## Finite lossless multilayers at the Bragg centre: limits and scaling

### Premises and dimensionless groups

A stack has $N$ periods, each a layer A followed by a layer B, with sharp interfaces and real refractive indices $n_A,n_B$. Medium B fills both half-spaces, and the electric field is perpendicular to the plane of incidence. The time factor is $e^{-i\omega t}$, and $z$ points into the stack. The normal wavenumbers $q_A,q_B$ are real and positive.

Wavenumbers and thicknesses can enter $R$ only through the ratio $q_A/q_B$, the phases $q_Ad_A$ and $q_Bd_B$, and $N$. Define

$$\rho=\frac{q_A-q_B}{q_A+q_B},\qquad q_Ad_A=m\pi\Gamma,\qquad q_Bd_B=m\pi(1-\Gamma),$$

with $0<\Gamma<1$. The phase sum $m\pi$ defines the centre of order $m$. Hence $R=F(N,\rho,\Gamma,m)$. Since $q_A/q_B=1+O(\rho)$, the phase fraction $\Gamma$ equals the thickness fraction $d_A/\Lambda$ to leading order, where $\Lambda=d_A+d_B$.

### Weak interfaces: one scaling variable

Write $\phi=m\pi\Gamma$, $s=\sin\phi$ and $C=\cos\phi$. Continuity of the field and its derivative gives the matrix that carries the forward and backward amplitudes $(a,b)$ across one period:

$$T=\frac{(-1)^m}{1-\rho^2}\begin{pmatrix}1-\rho^2e^{-2i\phi}&2i\rho s\,e^{-i\phi}\\-2i\rho s\,e^{i\phi}&1-\rho^2e^{2i\phi}\end{pmatrix}.$$

Remove the common sign $(-1)^m$ and keep first order in $\rho$. With the period number $j$ treated as continuous, the coupled-wave equations are

$$\frac{da}{dj}=\kappa b,\qquad \frac{db}{dj}=\kappa^*a,\qquad \kappa=2i\rho s\,e^{-i\phi}.$$

No wave enters from behind, so $b(N)=0$. The solution has $a\propto\cosh[|\kappa|(N-j)]$ and $|b|\propto\sinh[|\kappa|(N-j)]$, which gives

$$\boxed{R\simeq\tanh^2u,\qquad u=2N|\rho\sin(m\pi\Gamma)|.}$$

### Correction for finite contrast

The matrix $T$ has unit determinant. Half its trace is $(-1)^m\cosh\mu$, where

$$\sinh\frac{\mu}{2}=\frac{|\rho s|}{\sqrt{1-\rho^2}}.$$

The Cayley–Hamilton theorem gives $|(T^N)_{21}|=|T_{21}|\sinh(N\mu)/\sinh\mu$. Together with $|(T^N)_{22}|^2=1+|(T^N)_{21}|^2$ this yields, for $s\ne0$,

$$R=\frac{\sinh^2(N\mu)}{1-\rho^2C^2+\sinh^2(N\mu)}.$$

For small $\rho$, $\mu=2|\rho s|[1+\rho^2(1/2-s^2/6)+\dots]$. At fixed $u$, therefore,

$$R=\tanh^2u+\rho^2\tanh u\,\operatorname{sech}^2u\left[C^2\tanh u+u\left(1-\frac{s^2}{3}\right)\right]+O(\rho^4).$$

In the opposite limit, $\varepsilon=1-|\rho|\to0$ at fixed $N$ and $s\neq0$, $e^\mu\simeq2s^2/\varepsilon$ and

$$1-R\simeq4s^2\left(\frac{\varepsilon}{2s^2}\right)^{2N}.$$

### Regimes of each parameter

**Period number.** In the weak-interface formula,

$$R=u^2-\tfrac23u^4+\dots\quad(u\ll1),\qquad R=1-4e^{-2u}+8e^{-4u}-\dots\quad(u\gg1).$$

The first law grows as $N^2$; the second saturates exponentially. The leading small-$u$ law reaches the saturation value 1 at $u=1$, which defines

$$N_c=\frac{1}{2|\rho s|},\qquad R(N_c)\simeq\tanh^2 1=0.580.$$

The definition of $N_c$ by the meeting of the small-$u$ law with the saturation value is illustrated by plotting the weak-interface $R$ against $u$, which equals $N/N_c$ at fixed $\rho$ and $s$. The curve $\tanh^2u$ follows $u^2$ at small $u$ and bends over to 1 at large $u$. At the crossing $u=1$ it lies below both limiting laws, at 0.580.

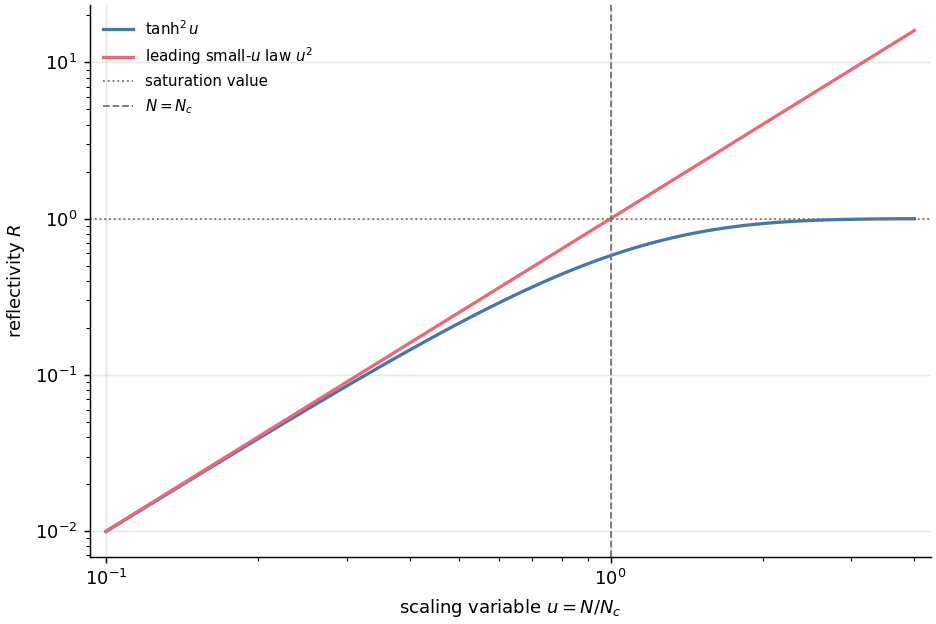

**Interface amplitude.** At fixed $N$ and $s$, weak reflection grows as $\rho^2$. The crossover is at $|\rho|_c=1/(2N|s|)$, provided this value is much smaller than 1.

**Thickness fraction.** For $m\pi\Gamma\ll1$, $u=2\pi mN|\rho|\Gamma[1-(m\pi\Gamma)^2/6+\dots]$. The limit $\Gamma\to1$ follows on replacing $\Gamma$ by $1-\Gamma$. In first order the maximum of $u$ is at $\Gamma=1/2$; a displacement $\eta$ lowers it by the fraction $\pi^2\eta^2/2$. If $2N|\rho|>1$, the first-order crossover on the thin-A side is

$$\Gamma_c=\frac1\pi\arcsin\frac{1}{2N|\rho|}.$$

When $m\Gamma$ is an integer, $T_{21}=0$ and $R=0$.

**Period, wavelength and order.** The tangential wavevector is common to both layers, so $q_A^2-q_B^2=(2\pi/\lambda)^2\chi$ with vacuum wavelength $\lambda$ and $\chi=n_A^2-n_B^2$. Eliminating the mean wavenumber with the two phase conditions gives

$$\rho=X\frac{(1-\rho^2)^2}{[1+(1-2\Gamma)\rho]^2},\qquad X=\chi\left(\frac{\Lambda}{m\lambda}\right)^2,$$

and hence $\rho=X-2(1-2\Gamma)X^2+O(X^3)$. For $|X|\ll1$,

$$u\simeq2N|\chi|\left(\frac{\Lambda}{\lambda}\right)^2\frac{|\sin(m\pi\Gamma)|}{m^2}.$$

Small $u$ thus gives $R\propto(\Lambda/\lambda)^4$ at fixed $\chi$, and the crossover period is $\Lambda_c=m\lambda/\sqrt{2N|\chi s|}$. With rising order, $u$ falls as $1/m$ while $m\pi\Gamma\ll1$; beyond that its envelope falls as $1/m^2$. The envelope reaches $u=1$ at $m_c=(\Lambda/\lambda)\sqrt{2N|\chi|}$.

### A tungsten–silicon model

Let A be tungsten and B silicon in a lossless model with $n=1-\delta$. The assumed decrements are $\delta_A=4.5 \times 10^{-5}$ and $\delta_B=8 \times 10^{-6}$. The photon energy is 8000 eV, $\Lambda=3$ nm, $\Gamma=0.4$ and $m=1$. Then $\lambda=0.155$ nm, $X=-0.0277$ and $\rho=-0.0280$. The crossover lies at $N_c=18.8$ periods.

| $N$ | $u$ | $u^2$ | $1-4e^{-2u}$ | $\tanh^2u$ | $R$ from full matrix |
|---|---|---|---|---|---|
| 5 | 0.266 | 0.0709 | −1.35 | 0.06768 | 0.06772 |
| 20 | 1.07 | 1.13 | 0.525 | 0.62030 | 0.62049 |
| 40 | 2.13 | 4.54 | 0.944 | 0.94509 | 0.94515 |
| 80 | 4.26 | 18.1 | 0.999 | 0.99920 | 0.99920 |

At $N=40$, the finite-contrast correction is 6.61 × 10⁻⁵. The other crossovers at this $N$ are $\Gamma_c=0.147$ at fixed $\rho$, $\Lambda_c=2.07$ nm and $m_c=1.49$. The first order therefore lies on the saturating side. The second order has $u\simeq0.326$ and $R\simeq0.0992$, on the weak side.